\section*{Potential picked up by a floating body between a signal via and a ground via}

A signal via A (the aggressor) and a ground via G run parallel through a conducting silicon substrate. Each has a metal core of radius $a$ and an insulating liner that reaches out to radius $b$. The via axes are $s$ apart. A small floating body P lies at distance $r_a$ from the axis of A and $r_g$ from the axis of G. How much of the signal does P pick up?

\subsection*{Conventions and premises}

\begin{itemize}
\item Signals vary as $e^{j\omega t}$, and amplitudes are peak values. The metal of A stands at $V_m$ against the metal of G, with $V_m$ real and positive.
\item The silicon-side electrode of a via is the surface $r=b$, where liner meets silicon. The electrode potentials are $\varphi_A$ and $\varphi_G$, and $V_{si}=\varphi_A-\varphi_G$.
\item The pickup is $U=\varphi(P)-\varphi_G$, reckoned from the silicon side of the ground via. The last change of reference below moves it to the ground metal.
\item The substrate is uniform, with conductivity $\sigma>0$ and relative permittivity $\varepsilon_s$. It is wide, its top and bottom faces pass no current, and there is no depletion layer at the liners. The liners are equal, free of leakage, and have relative permittivity $\varepsilon_l$.
\item Fields are quasi-static and uniform along the vias. All current that leaves A returns through G. P draws no current and is too small to disturb the field.
\item The electrodes are thin: $b$ is small compared with $s$, $r_a$ and $r_g$.
\end{itemize}

The setting is an analog device 50~$\mu$m from the signal via, with a ground via 10~$\mu$m from the device. The device lies on the straight line between the two axes, so $s=r_a+r_g=60$~$\mu$m. The metal radius is 1~$\mu$m, the liner thickness is 0.1~$\mu$m, the signal amplitude is 1~V and the frequency is 1~GHz.

\subsection*{An attempt that is wrong}

\textbf{Warning: this attempt contains an error, and its final answer is wrong.} Read it with a pencil and mark the line you distrust.

\textbf{Line 1.} Let a current $i$ per unit length leave A and enter G. At distance $r$ from a single via the current density is $i/(2\pi r)$. Dividing by the complex conductivity $y=\sigma+j\omega\varepsilon_s\varepsilon_0$ gives the field. Integrating the fields of source and sink gives, up to a constant that cancels in differences,
\begin{equation}
\varphi(P)=K\ln\frac{r_g}{r_a},\qquad K=\frac{i}{2\pi y}.
\label{eq:phi}
\end{equation}

\textbf{Pause and predict.} What does this potential become on the silicon-side electrode of A?

\textbf{Line 2.} There $r_a=b$. The distance to the axis of G varies round the electrode, but the mean of its logarithm over the circle is $\ln s$, by the mean-value theorem for harmonic functions with $s>b$. For a thin electrode this mean stands for the whole surface. The same argument at G exchanges the two distances, so
\begin{equation}
\varphi_A=K\ln\frac{s}{b},\qquad \varphi_G=-K\ln\frac{s}{b}.
\label{eq:electrodes}
\end{equation}

\textbf{Line 3.} The driver holds A at $V_m$ against G, so
\begin{equation}
\varphi_A-\varphi_G=K\ln\frac{s^2}{b^2}=V_m .
\label{eq:fault}
\end{equation}

\textbf{Line 4.} Solve for $K$ and subtract $\varphi_G$ from $\varphi(P)$:
\begin{equation}
U_{\mathrm{wrong}}=f\,V_m,\qquad
f=\frac{\ln\!\left(\dfrac{s\,r_g}{b\,r_a}\right)}{2\ln(s/b)} .
\label{eq:wrong}
\end{equation}

With $b=1.1$~$\mu$m the fraction is $f=0.299$, and the attempt reports a pickup of 0.299~V. \textbf{This number is wrong.}

\subsection*{The symptom}

The geometry passes three tests. On the electrode of A, $r_a=b$ and $r_g=s$ give $f=1$. On the electrode of G, $r_a=s$ and $r_g=b$ give $f=0$. At equal distances $f=1/2$, as the symmetry between source and sink demands.

\textbf{Pause and predict.} Now lower the frequency towards zero. What should happen to the potential differences inside the silicon, and what does \eqref{eq:wrong} say?

The liners do not leak, so the current through them dies out as $\omega\to0$. A substrate with $\sigma>0$ that carries no current has no field in it. Its potential is then the same everywhere, and $U$ must vanish. Equation \eqref{eq:wrong} contains no frequency at all and keeps its full value. That is the symptom: it asks for a steady current in the silicon, fed through two insulators.

A second sign appears at any finite frequency. Put P on the silicon side of A, where $f=1$. The attempt gives $U=V_m$, so the whole applied voltage lies across the silicon. Yet the same current $i$ crosses two liners of nonzero impedance, and each must take a share.

\subsection*{The faulty line}

\textbf{Pause and predict.} Which of the four lines brings in the metal voltage?

It is Line 3, equation \eqref{eq:fault}. Its left side is a difference between two silicon surfaces, and its right side is a difference between two metals. Between them lie the liners. The first equality in \eqref{eq:fault} is sound, and so are Lines 1 and 2. The second equality has to go. In its place stands
\begin{equation}
\varphi_A-\varphi_G=V_{si}=K\ln\frac{s^2}{b^2},
\label{eq:vsi}
\end{equation}
with $V_{si}$ still to be found from $V_m$.

\subsection*{The mended derivation}

\textbf{Step 1: the fraction belongs to $V_{si}$.} From \eqref{eq:phi} and \eqref{eq:electrodes},
\begin{equation}
U=K\left(\ln\frac{r_g}{r_a}+\ln\frac{s}{b}\right)
=K\ln\frac{s\,r_g}{b\,r_a}.
\end{equation}
Division by \eqref{eq:vsi} removes $K$:
\begin{equation}
U=f\,V_{si}.
\label{eq:fraction}
\end{equation}
The fraction $f$ is the one in \eqref{eq:wrong}; the voltage it multiplies has changed.

\textbf{Step 2: the silicon as a circuit element.} Put $K=i/(2\pi y)$ into \eqref{eq:vsi}. The admittance per unit length between the two silicon-side electrodes is
\begin{equation}
Y=\frac{i}{V_{si}}=\frac{\pi\,(\sigma+j\omega\varepsilon_s\varepsilon_0)}{\ln(s/b)} .
\label{eq:Y}
\end{equation}

\textbf{Step 3: the liner as a circuit element.} A charge $\lambda$ per unit length on the metal makes the field $\lambda/(2\pi\varepsilon_l\varepsilon_0 r)$ in the liner. Its integral from $a$ to $b$ is the liner voltage, so the capacitance per unit length is
\begin{equation}
C=\frac{2\pi\varepsilon_l\varepsilon_0}{\ln(b/a)} .
\label{eq:C}
\end{equation}

\textbf{Pause and predict.} The current passes one liner, the silicon, and a second liner. How do the three voltages combine?

\textbf{Step 4: divide out the liner drops.} The three elements are in series, and each liner drops $i/(j\omega C)$. With $i=YV_{si}$,
\begin{equation}
V_m=V_{si}+\frac{2i}{j\omega C}=V_{si}\,(1+\chi),\qquad
\chi=\frac{2Y}{j\omega C}.
\label{eq:series}
\end{equation}
Insert \eqref{eq:Y} and \eqref{eq:C}. The factors of $\pi$ cancel, and
\begin{equation}
\chi=g\left(\frac{\varepsilon_s}{\varepsilon_l}-\frac{j\sigma}{\omega\varepsilon_l\varepsilon_0}\right),
\qquad g=\frac{\ln(b/a)}{\ln(s/b)} .
\label{eq:chi}
\end{equation}

\textbf{Step 5: combine.} Equations \eqref{eq:fraction} and \eqref{eq:series} give the pickup in terms of the metal voltage:
\begin{equation}
U=\frac{f\,V_m}{1+\chi}.
\label{eq:right}
\end{equation}

Try the symptom on this result. As $\omega\to0$ the imaginary part of $\chi$ grows without bound, so $U\to0$, as it must. If instead the liner is made ever thinner at fixed frequency, then $g\to0$, $\chi\to0$ and the attempt's answer returns. The slip is thus the replacement of $1+\chi$ by 1.

\subsection*{The size of the error in the setting}

\textbf{Pause and predict.} Is the attempt's amplitude too large or too small? Decide from the signs in \eqref{eq:chi} before you use any numbers.

The magnitude of the missing divisor is
\begin{equation}
|1+\chi|=\sqrt{\left(1+g\frac{\varepsilon_s}{\varepsilon_l}\right)^{2}
+\left(\frac{g\,\sigma}{\omega\varepsilon_l\varepsilon_0}\right)^{2}} .
\label{eq:mag}
\end{equation}
The first bracket exceeds 1 for any liner of finite thickness. The attempt therefore overstates $|U|$ at every frequency.

For numbers, take a model substrate with an assumed conductivity of 10~S/m and an assumed relative permittivity of 12. The liner has an assumed relative permittivity of 4. The results below belong to this model. They follow in order:

\begin{itemize}
\item The geometric ratio is $g=0.0238$.
\item The real part of $\chi$ is 0.0715, and its imaginary part is $-1.07$.
\item The missing divisor has magnitude $|1+\chi|=1.51$.
\item The silicon-side voltage is $|V_{si}|=0.660$~V.
\item The pickup is $|U|=0.197$~V.
\end{itemize}

The attempt reported 0.299~V. Its amplitude is too large by 0.102~V, which is 51.5 per cent of the right value.

The attempt also loses the phase. Since $1+\chi$ has a negative imaginary part, $U$ leads $V_m$, here by 45.0 degrees, whereas $U_{\mathrm{wrong}}$ is in phase with $V_m$. The error as a phasor follows from \eqref{eq:wrong} and \eqref{eq:right}:
\begin{equation}
U_{\mathrm{wrong}}-U=\chi\,U .
\end{equation}
Its magnitude is $|\chi|$ times that of the pickup, or 107 per cent of it. This is the figure to use when the pickup is to be subtracted from another signal of known phase.

\subsection*{What if the device is referred to the ground metal?}

So far the zero of potential was the silicon side of G. Suppose the device circuit takes the metal of G as its zero. Let $U_M$ be the potential of P against that metal.

\textbf{Pause and predict.} Which voltage must be added to $U$? Does the attempt's number still err on the high side?

The path from P to the ground metal crosses the liner of G. The two liners are equal and carry the same current, so each drops half of $V_m-V_{si}$. Hence
\begin{equation}
U_M=U+\frac{V_m-V_{si}}{2}
=V_m\left[\frac12+\frac{f-\frac12}{1+\chi}\right].
\label{eq:metal}
\end{equation}
In the setting $|U_M|=0.417$~V. Against this reference the attempt's 0.299~V is too small, by 28.3 per cent of the right value. The same slip thus errs in opposite directions for the two references, so no single correction factor mends both.

The low-frequency test separates them too. As $\omega\to0$, $U$ vanishes but $U_M$ tends to $V_m/2$: the silicon becomes one common node between two equal capacitors.

\subsection*{Does the thin-electrode premise hold up here?}

The fraction $f$ replaced the potential round each electrode by its mean. For two equal circular equipotential electrodes this step can be avoided. Put the axes of A and G at $x=-s/2$ and $x=s/2$. Move the line source and sink inwards to $x=-d$ and $x=d$, with
\begin{equation}
d=\sqrt{\frac{s^2}{4}-b^2}.
\end{equation}
For a point on the electrode of A at angle $\theta$, with $x=-s/2+b\cos\theta$ and height $b\sin\theta$, the squared distances to sink and source are
\begin{equation}
(s+2d)\left(\frac s2-b\cos\theta\right)
\quad\text{and}\quad
(s-2d)\left(\frac s2-b\cos\theta\right).
\end{equation}
Their ratio does not depend on $\theta$, so the circle is an equipotential. By symmetry the electrode of G is one as well. With $\Lambda=\ln[(s+2d)/(s-2d)]$ the electrode potentials are $\pm K\Lambda/2$. For P on the line between the vias, both distances shrink by $\delta=s/2-d$, and the fraction becomes
\begin{equation}
f_{\mathrm{cyl}}=\frac12+\frac{1}{\Lambda}\ln\frac{r_g-\delta}{r_a-\delta}.
\end{equation}
In the setting $f_{\mathrm{cyl}}=0.2986$ against $f=0.2988$. The thin-electrode fraction is high by 0.073 per cent, compared with 51.5 per cent for the slip.

\subsection*{Check yourself}

Raise the frequency tenfold and keep everything else. \textbf{Predict first:} does the attempt's overstatement of $|U|$ grow or shrink, and can it reach zero?

\textbf{Answer.} In \eqref{eq:mag} the second bracket falls to a tenth, and the first does not change. The attempt's amplitude is now 1.08 times the right one, down from 1.51 times. With rising frequency the factor tends to
\begin{equation}
1+g\frac{\varepsilon_s}{\varepsilon_l}=1.07,
\end{equation}
which stays above 1. At that end the liners and the silicon form a purely capacitive divider, and the liners still take their share.

Step 5, the division by $1+\chi$, is plotted here against frequency as $|U|$, together with $|U_M|$ from \eqref{eq:metal} and the attempt's constant value. The setting is otherwise unchanged, with $V_m=1$~V, $r_a=50$~$\mu$m, $r_g=10$~$\mu$m, a metal radius of 1~$\mu$m, a liner of 0.1~$\mu$m, $\sigma=10$~S/m, $\varepsilon_s=12$ and $\varepsilon_l=4$. With rising frequency $|U|$ climbs from near zero towards the attempt's line and levels off below it, while $|U_M|$ falls from about $V_m/2$ and stays above it.

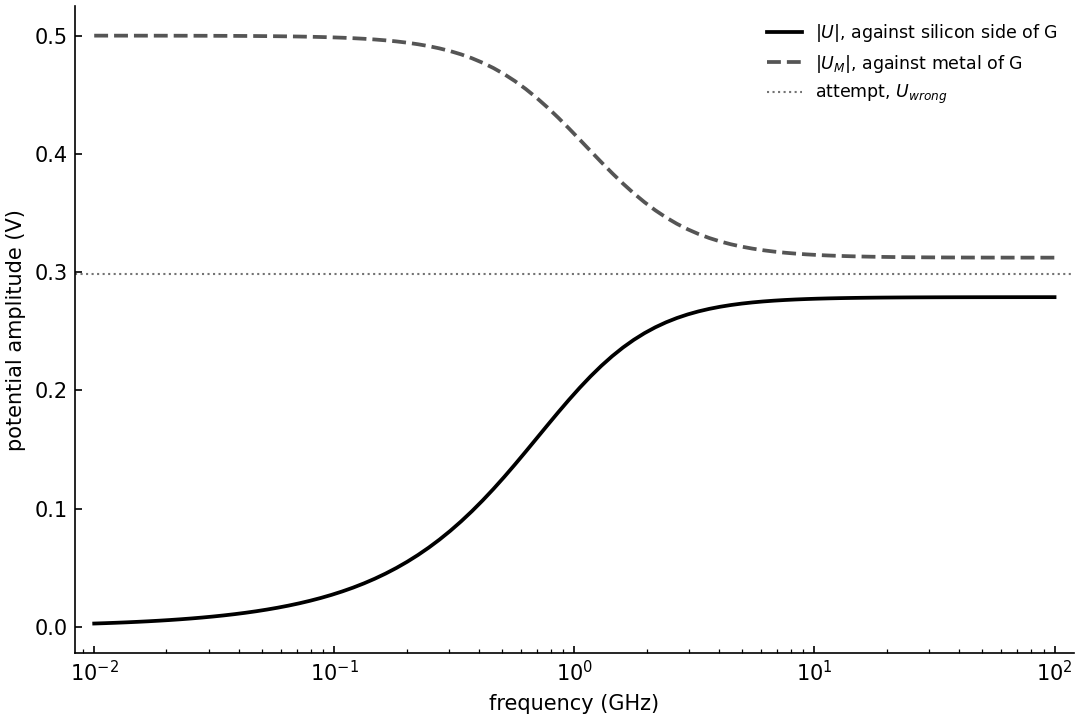

Three questions guard against the slip. Between which two surfaces is the given voltage defined? Between which two surfaces is the fraction $f$ defined? Which elements lie between the two pairs? Here the answers are metal to metal, silicon side to silicon side, and two liners. The order of work follows: first find $V_{si}$ from $V_m$, next multiply by $f$, and then, if the zero is the ground metal, add the drop across the ground liner.